# Thinning a slice of jellium

In jellium, a metal's ions are smeared into a rigid, uniform positive background. Near a surface the electrons can still spread out, leaving slices inside with density $n$ below the bulk value $\bar n$.

The map shows what such a slice contributes to the energy, counted relative to electrons that each carry the bulk energy $\epsilon(\bar n)$. Here $\epsilon(n)$ is the energy per electron of a uniform gas in the local density approximation. Blue lowers the total. The costs of charge separation and density gradients are left out. The bulk parameter $r_s$ is the radius of a sphere holding one electron on average.

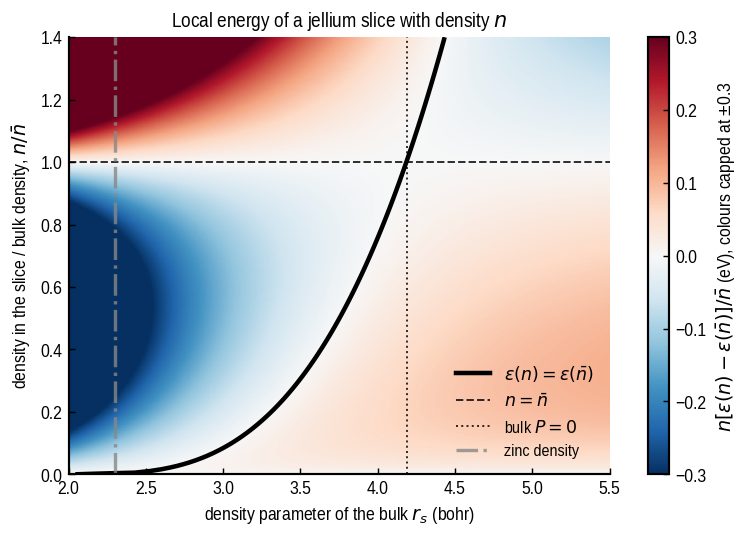

**1. Start where the zinc line meets the dashed line and move slightly down. What sign has the bulk pressure $P$?**

You enter blue, so thinning lowers the energy. The gas would gain by expanding: $P>0$.

**2. Why do the black curve, the dashed line and the dotted line meet at one point?**

The black curve pairs two different densities with equal $\epsilon$, one on each side of its minimum. At the minimum the pair merges, so $n=\bar n$. There $\epsilon$ has zero slope, and since $P=n^2\,d\epsilon/dn$, the pressure vanishes.

**3. For a bulk at $r_s=3.5$ bohr, which other uniform gas has the same energy per electron?**

Read the height $u=n/\bar n$ of the black curve there. Because $r_s\propto n^{-1/3}$, the partner has $r_s=3.5/u^{1/3}\approx5.2$ bohr. It lies beyond the dotted line, on the other side of the minimum.

**4. At $r_s=3.0$ bohr, $P/\bar n=0.68$ eV. Does the pressure alone predict the gain at half density?**

To first order, the contribution is $-(P/\bar n)(1-n/\bar n)=-0.68\times0.5=-0.34$ eV. The colour at that point gives only between $-0.1$ and $-0.15$ eV. Curvature of $n\epsilon(n)$ has taken back more than half the gain. Follow the same vertical further down: at the black curve the gain is gone, and below it the slice costs energy.